**Student:** A chromia crystal with a Co/Pd film on top has an exchange bias that electric and magnetic fields can reverse together. Why should the product $EH$ matter, rather than each field separately?

**Lecturer:** Let's fix the model first. The Néel vector is uniform and makes an angle $\theta$ with the easy axis $c$. Both fields lie along $c$, with signed components $E$ and $H$. The ferromagnet is held magnetised along $+c$. The constants $K>0$ and $\alpha>0$ don't depend on the fields, and we leave out every other field energy of the antiferromagnet.

## Problem 1: the energy

*Write the energy density of a layer of thickness $t$, with anisotropy $K\sin^2\theta$, magnetoelectric coefficient $\alpha\cos\theta$ and interface energy $-J\cos\theta$ per area. Show what reversal does to the exchange bias.*

**Solution.** In SI units, with $\alpha$ in s/m, the linear magnetoelectric energy density is $-(\alpha\cos\theta)EH$. The interface energy per area becomes a density when divided by $t$. Hence

$$u(\theta)=K\sin^2\theta-g\cos\theta,\qquad g=\alpha EH+\frac{J}{t}.$$

For the bias, let the ferromagnet have magnetisation $M$, thickness $d$ and direction $m=\pm1$. At fixed $\theta$ its field-dependent and interface energies per area are

$$-\mu_0MdHm-Jm\cos\theta=-\mu_0Md\,(H-H_b)\,m,\qquad H_b=-\frac{J\cos\theta}{\mu_0Md}.$$

If its remaining energy is even in $m$, its hysteresis loop is centred at $H_b$. Taking $\theta$ from 0 to $\pi$ reverses the sign of $H_b$.

**Student:** So if I reverse both fields, nothing changes?

**Lecturer:** In $u$, nothing does, provided the ferromagnet stays held along $+c$. If you turn the ferromagnet over, replace $J$ by $-J$.

## Problem 2: which states are stable?

*Find the values of $g$ at which $\theta=0$ and $\theta=\pi$ lose stability.*

**Solution.** The slope is

$$u'(\theta)=\sin\theta\,(2K\cos\theta+g),$$

so both axial directions are stationary for every $g$. Their curvatures are

$$u''(0)=2K+g,\qquad u''(\pi)=2K-g.$$

The state $\theta=0$ is therefore a minimum for $g>-2K$, and $\theta=\pi$ is a minimum for $g<2K$. Between these limits both states are stable.

**Student:** I'd have used an energy balance. The anisotropy barrier is $K$, and reversal releases $2|g|$. Why isn't the threshold at $2|g|=K$?

**Lecturer:** Because the energy difference between the end states doesn't decide stability. A barrier can remain between them even when reversal releases energy. Let's compute what remains of the barrier.

## Problem 3: the barrier and the fall

*Starting from $\theta=0$, find the barrier for $-2K<g<2K$. Then show where the Néel vector goes once $g\le-2K$.*

**Solution.** The intermediate stationary point has $\cos\theta_m=-g/(2K)$. There

$$u(\theta_m)=K+\frac{g^2}{4K}.$$

Subtracting $u(0)=-g$ gives

$$\Delta u=K\left(1+\frac{g}{2K}\right)^2.$$

At your proposed threshold, $g=-K/2$, the barrier is still $(3/4)^2K$. It vanishes at $g=-2K$.

At that value the curvature is zero, so we need the whole function:

$$u=K\left[2-(1-\cos\theta)^2\right].$$

This falls as $\theta$ leaves 0. For any $g\le-2K$ and $0<\theta<\pi$, we have $2K\cos\theta+g<0$, so $u'(\theta)<0$ all the way to $\pi$. A slight deflection followed by damped motion downhill completes the reversal.

The plot below shows the energy density measured from its value at $\theta=0$, in units of $K$, with $g$ held fixed along each curve. At $g=-K/2$ the state $\theta=\pi$ already lies lower, yet a hump still separates it from $\theta=0$. The hump shrinks as $g$ becomes more negative, and at $g=-2K$ the curve runs downhill all the way.

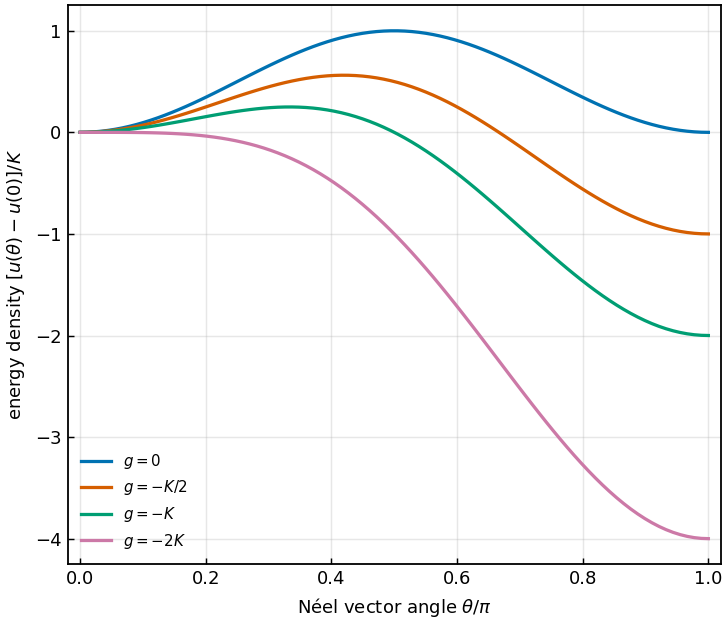

From $\theta=\pi$, the same argument with the sign of $g$ changed gives reversal at $g=+2K$.

## Problem 4: the field-product thresholds

*Convert the two limits into values of $EH$. Separate their centre from their half-width.*

**Solution.** Insert $g=\alpha EH+J/t$ and solve:

$$(EH)_{\pi\to0}=\frac{+2K-J/t}{\alpha},\qquad(EH)_{0\to\pi}=\frac{-2K-J/t}{\alpha}.$$

Half their sum and half their difference are

$$(EH)_{\text{centre}}=-\frac{J}{\alpha t},\qquad(EH)_{\text{half}}=\frac{2K}{\alpha}.$$

**Student:** The interface shifts both thresholds the same way. Shouldn't a positive $J$ make both reversals harder?

**Lecturer:** A positive $J$ favours $\theta=0$. It helps the Néel vector enter that state and resists its leaving. Entry needs a less positive product, and departure needs a more negative one. Both are shifts towards negative $EH$.

**Student:** Then a strong enough interface could leave one stable state at zero field.

**Lecturer:** Yes. At $EH=0$, two stable states require $|g|<2K$, which means $|J|<2Kt$. The limiting thickness is $t_0=|J|/(2K)$.

## Problem 5: why the coherent result is an upper bound

**Student:** A bulk crystal needn't turn as one block. Doesn't that spoil the result?

**Lecturer:** It changes its meaning. Let's allow the angle to vary with depth.

*Let $\theta(z)$ vary through the crystal with stiffness $A\ge0$ and with the interface at $z=0$. Show that the uniform state $\theta=0$ can't remain stable beyond its coherent threshold.*

**Solution.** The energy per area is

$$F=\int_0^t\left[A\left(\frac{d\theta}{dz}\right)^2+K\sin^2\theta-\alpha EH\cos\theta\right]dz-J\cos\theta(0).$$

It has no term linear in a small $\theta(z)$, so the uniform state is stationary. Now test it with a uniform small rotation $\varepsilon$. The stiffness term vanishes, and to second order

$$\delta F=\frac{\varepsilon^2t}{2}\left(2K+\alpha EH+\frac{J}{t}\right).$$

Once $EH$ lies below $(-2K-J/t)/\alpha$, this change is negative and the state isn't a minimum. Extra freedom to turn non-uniformly can't restore stability, because the uniform rotation remains available. Some other rotation may lower the energy sooner. Stability is therefore lost at the coherent threshold or before it.

The same test at $\theta=\pi$ gives the bracket $2K-\alpha EH-J/t$, and hence the corresponding bound on the positive side.

## Problem 6: a bulk chromia crystal under Co/Pd

*Take a Cr₂O₃ crystal of thickness 0.5 mm in a field of 8 × 10⁵ A/m along $+c$. Assume $K$ = 2 × 10⁴ J/m³, $\alpha$ = 4 × 10⁻¹² s/m and $J$ = 10⁻⁴ J/m², with the Co/Pd layer held along $+c$. Find the thresholds, and the corresponding electric fields and voltages.*

**Solution.** These assumed parameters make the results those of the model crystal. The product $EH$ has the unit V A/m², which is W/m².

| Quantity | Value in W/m² |
|---|---|
| Half-width $2K/\alpha$ | 1.00 × 10¹⁶ |
| Centre $-J/(\alpha t)$ | −5.00 × 10¹⁰ |
| Threshold for $\pi\to0$ | 9.999950 × 10¹⁵ |
| Threshold for $0\to\pi$ | −1.000005 × 10¹⁶ |

The shift is a fraction 5.00 × 10⁻⁶ of the half-width. The limiting thickness $t_0$ is 2.50 nm, less than the crystal thickness, so both states are stable against uniform rotation at zero product.

Dividing the half-width by $H$ gives an electric field of 1.25 × 10¹⁰ V/m.

**Student:** With the offset that small, I may as well drop the interface.

**Lecturer:** First look at it as a voltage. Define $V=Et$. Multiplying the thresholds by $t/H$ gives

$$V_{\text{centre}}=-\frac{J}{\alpha H},\qquad V_{\text{half}}=\frac{2Kt}{\alpha H}.$$

The thickness cancels from the centre. Here it is −31.2 V, while the half-width is 6.25 × 10⁶ V. Thickening the crystal at fixed $H$ widens the voltage window but leaves its centre in place.

**Student:** That half-width is enormous. Can I take it as an operating voltage?

**Lecturer:** No. Compare the field with the crystal's electronic scale. The compiled lattice constant $c$ is 13.5923 Å (Sawada 1994, room temperature presumed), and the compiled mid-range band gap is 3.3 eV (Medasani 2019, temperature not stated). Over one lattice constant $c$, the field changes an electron's potential energy by 17.0 eV, which exceeds the gap. Our energy function contains no electronic transitions, so it can't show that the crystal would hold such a field.

**Student:** Then what does the calculation tell me?

**Lecturer:** It bounds the magnetic stability within the model. Starting from $\theta=0$, the uniform state can't stay stable once $EH$ is more negative than the lower threshold. Starting from $\theta=\pi$, it can't stay stable above the upper one. Non-uniform rotation may end that stability sooner, and the interface shifts both coherent bounds by $-J/(\alpha t)$:

$$\boxed{EH=\frac{\pm2K-J/t}{\alpha}}$$

The plus sign belongs to $\pi\to0$, and the minus sign to $0\to\pi$.